# One-third rule for a tall cell capacitor: the assumption of an ideal counter electrode

## Statement

An electrode of total axial resistance $R$ is fed at its bottom end. A capacitance $C$ is spread evenly along its height. If the counter electrode has no resistance, the impedance between the terminals is

$$Z=R\,\frac{\coth s}{s},\qquad s=\sqrt{i\omega RC},\qquad Z=\frac{1}{i\omega C}+\frac R3+O(\omega).$$

Now let the counter electrode have a total axial resistance $R_p$, spread evenly over the same height, and let it be contacted at the relative height $u_0$, with $0\le u_0\le 1$. Then

$$Z=\frac{1}{i\omega C}+R_s+O(\omega),\qquad R_s=\frac R3+\frac{R_p}{3}\bigl[1-3u_0(1-u_0)\bigr].$$

The second term of $R_s$ is the correction to the one-third rule.

- For a contact at either end, bottom or top, the correction is $R_p/3$. The rule then holds with $R+R_p$ in place of $R$.
- For a contact at mid-height the correction has its minimum, $R_p/12$.
- The ratio of the correction to $R/3$ is $(R_p/R)[1-3u_0(1-u_0)]$. If both electrodes have the same resistivity and height, $R_p/R$ is the inverse ratio of their cross-sections, and both resistivity and height cancel.

**Conventions and premises.** Amplitudes vary as $e^{i\omega t}$ with $\omega>0$, and $Z$ is voltage over current. The height coordinate $u$ runs from 0 at the bottom to 1 at the top. Each electrode has one potential per cross-section and carries its current axially. The dielectric is lossless, and inductance and contact resistance are left out.

## Size for a TiN cylinder

The cylinder has an outer diameter $D$ = 40 nm, a wall $t$ = 5 nm and a height $L$ = 1.5 µm. The model places the dielectric and the counter electrode on the outer side, and fills the inside with an insulator that carries no electrode. The end faces contribute no capacitance.

The assumed parameters are a dielectric thickness $d$ = 5 nm, a relative permittivity $\kappa$ = 40, a counter electrode shell of thickness $t_p$ = 5 nm, and a common resistivity $\rho$ = 2 × 10⁻⁶ Ω m for both electrodes. The results below belong to this model.

| Quantity | Value |
|---|---|
| $R$ | 5460 Ω |
| $R_p$ | 3470 Ω |
| $C$ | 15.0 fF |
| $R/3$, ideal counter electrode | 1820 Ω |
| $(R+R_p)/3$, end contact | 2980 Ω |

The correction depends on the place of the contact as follows.

| Contact of the counter electrode | Correction | Value | Relative to $R/3$ |
|---|---|---|---|
| bottom, $u_0=0$ | $R_p/3$ | 1160 Ω | 63.6 % |
| middle, $u_0=1/2$ | $R_p/12$ | 289 Ω | 15.9 % |
| top, $u_0=1$ | $R_p/3$ | 1160 Ω | 63.6 % |

With an end contact, the correction exceeds half of the resistance that the ideal rule gives.

## Proof

### Where the assumption enters

Let $v_1(u)$ and $v_2(u)$ be the potentials of the electrode and the counter electrode, and $I_1(u)$ and $I_2(u)$ their upward currents. Write $w=v_1-v_2$ for the voltage across the dielectric. Ohm's law gives

$$\frac{dv_1}{du}=-R\,I_1,\qquad \frac{dv_2}{du}=-R_p\,I_2,$$

and hence

$$\frac{dw}{du}=-R\,I_1+R_p\,I_2 .$$

An ideal counter electrode has $R_p=0$. The last term then vanishes, and $w$ varies through the drop along the first electrode alone. This is the step at which the assumption enters.

Charge conservation gives, away from the contact,

$$\frac{dI_1}{du}=-i\omega C\,w,\qquad \frac{dI_2}{du}=i\omega C\,w .$$

The terminal current $I$ enters the first electrode at $u=0$ and leaves the counter electrode at $u=u_0$. No current passes the other ends. Therefore $I_1+I_2=I$ below the contact and $I_1+I_2=0$ above it.

### The low-frequency resistance

Integrating the equation for $I_1$ over the full height gives $I=i\omega C\int_0^1 w\,du$. The voltage can thus be split into its mean and a remainder of zero mean:

$$w=\frac{I}{i\omega C}+\delta(u),\qquad \int_0^1\delta\,du=0 .$$

The currents become

$$I_1=I(1-u)-i\omega C\int_0^u\delta\,du',$$

$$I_2=\begin{cases} I-I_1, & u<u_0,\\ -I_1, & u>u_0.\end{cases}$$

The remainder stays bounded as $\omega\to0$. To see this, let $M$ be the largest value of $|\delta|$. Both currents are at most $|I|+\omega CM$ in magnitude, so $|dw/du|\le(R+R_p)(|I|+\omega CM)$. A function of zero mean on an interval of unit length is no larger than the largest magnitude of its slope. Hence

$$M\le\frac{(R+R_p)|I|}{1-\omega C(R+R_p)}\qquad\text{for }\omega C(R+R_p)<1 .$$

Next comes the power balance. Multiply Ohm's law for each electrode by the conjugate of its current, integrate by parts, and insert charge conservation. With the terminal voltage $V=v_1(0)-v_2(u_0)$ the result is

$$V I^*=\int_0^1\bigl(R|I_1|^2+R_p|I_2|^2\bigr)du-i\omega C\int_0^1|w|^2du .$$

Division by $|I|^2$ gives $Z$. Because $\delta$ has zero mean, the cross terms in $\int|w|^2du$ vanish, and the imaginary part is

$$\operatorname{Im}Z=-\frac1{\omega C}-\frac{\omega C}{|I|^2}\int_0^1|\delta|^2du=-\frac{1}{\omega C}+O(\omega).$$

For the real part, the currents tend to their values for a uniform displacement current. These are $I_1=I(1-u)$ everywhere, $I_2=Iu$ below the contact, and $I_2=-I(1-u)$ above it. The real part therefore tends to

$$R_s=R\int_0^1(1-u)^2du+R_p\left[\int_0^{u_0}u^2du+\int_{u_0}^1(1-u)^2du\right].$$

The first integral is $1/3$. The bracket is $[u_0^3+(1-u_0)^3]/3=[1-3u_0(1-u_0)]/3$. This proves the stated result. The product $u_0(1-u_0)$ is largest at $u_0=1/2$, where it equals $1/4$; this gives the minimum $R_p/12$.

### Closed forms for end contacts

Differentiating the equation for $w$ once more gives

$$\frac{d^2w}{du^2}=q^2w,\qquad q=\sqrt{i\omega C S},\qquad S=R+R_p .$$

**Both contacts at the bottom.** Here $I_2=-I_1$, so $dw/du=-S\,I_1$. The boundary conditions are $dw/du=-SI$ at $u=0$ and $dw/du=0$ at $u=1$. They give

$$w=SI\,\frac{\cosh q(1-u)}{q\sinh q},\qquad Z_0=\frac{w(0)}{I}=S\,\frac{\coth q}{q}.$$

This is the ideal formula with $R$ replaced by $S$.

**Contacts at opposite ends.** Here $I_1+I_2=I$. The slopes are $-RI$ at $u=0$ and $R_pI$ at $u=1$, so

$$w=I\,\frac{R\cosh q(1-u)+R_p\cosh qu}{q\sinh q}.$$

The terminal voltage is $w(0)+R_p\int_0^1I_2\,du$, with $I_2=(dw/du+RI)/S$. Integration gives

$$Z_1=\frac{RR_p}{S}+\frac{(R^2+R_p^2)\cosh q+2RR_p}{S\,q\sinh q}.$$

Insert $R^2+R_p^2=S^2-2RR_p$ and $(\cosh q-1)/\sinh q=\tanh(q/2)$:

$$Z_1=Z_0+\frac{RR_p}{S}\left[1-\frac{2\tanh(q/2)}{q}\right].$$

For small $q$ the bracket is $q^2/12+O(q^4)$, and therefore

$$Z_1-Z_0=\frac{i\omega C\,RR_p}{12}+O(\omega^2).$$

The two arrangements share the constant term $S/3$. They first differ in the reactance, at first order in $\omega$.

At high frequency the difference remains. As $\omega\to\infty$ the real part of $q$ grows without bound, so $Z_0\to0$ and $Z_1\to RR_p/S$. In the model cylinder this second limit is 2120 Ω.

### Evaluation for the cylinder

The cross-sections of the two electrodes are

$$A=\pi t(D-t),\qquad A_p=\pi t_p(D+2d+t_p),$$

and the resistances are $R=\rho L/A$ and $R_p=\rho L/A_p$. Their ratio is

$$\frac{R_p}{R}=\frac{t(D-t)}{t_p(D+2d+t_p)}.$$

For the assumed shell this ratio is 0.636. The two layers are equally thick, but the counter electrode has the larger circumference, so $R_p$ is smaller than $R$.

The capacitance of the coaxial dielectric is

$$C=\frac{2\pi\kappa\varepsilon_0L}{\ln(1+2d/D)} .$$

The closed forms show whether the low-frequency value applies at a given frequency. At $f$ = 1 GHz, where $\omega=2\pi f$, the dimensionless product $\omega CS$ is 0.839. The real parts are 2963 Ω for both contacts at the bottom and 2976 Ω for contacts at opposite ends. Both lie within one per cent of $S/3$ = 2976 Ω.

The check of the low-frequency value against the closed forms is extended here to a range of frequencies, with the real part of $Z$ plotted for the cylinder dimensions above and $d$ = 5 nm, $\kappa$ = 40, $t_p$ = 5 nm and $\rho$ = 2 × 10⁻⁶ Ω m held fixed. At low frequency the two end-contact arrangements share the plateau $S/3$, which lies above the plateau $R/3$ of the ideal counter electrode. At high frequency they separate: the real part falls towards zero for both contacts at the bottom, but towards $RR_p/S$ for contacts at opposite ends.

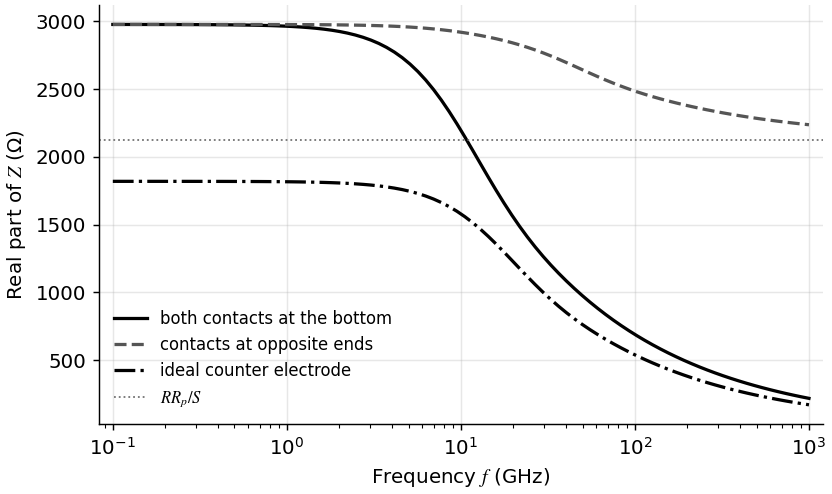

### Thickness that limits the correction

With an end contact, the relative correction equals a chosen value $\eta$ when $R_p/R=\eta$. The expression for the ratio then becomes a quadratic equation for $t_p$, whose positive root is

$$t_p=-\left(\frac D2+d\right)+\sqrt{\left(\frac D2+d\right)^2+\frac{t(D-t)}{\eta}} .$$

For $\eta$ = 0.1 the shell must be 23.7 nm thick. A thicker shell gives a smaller correction, because $A_p$ increases with $t_p$. This thickness is independent of the assumed resistivity as long as both electrodes share it.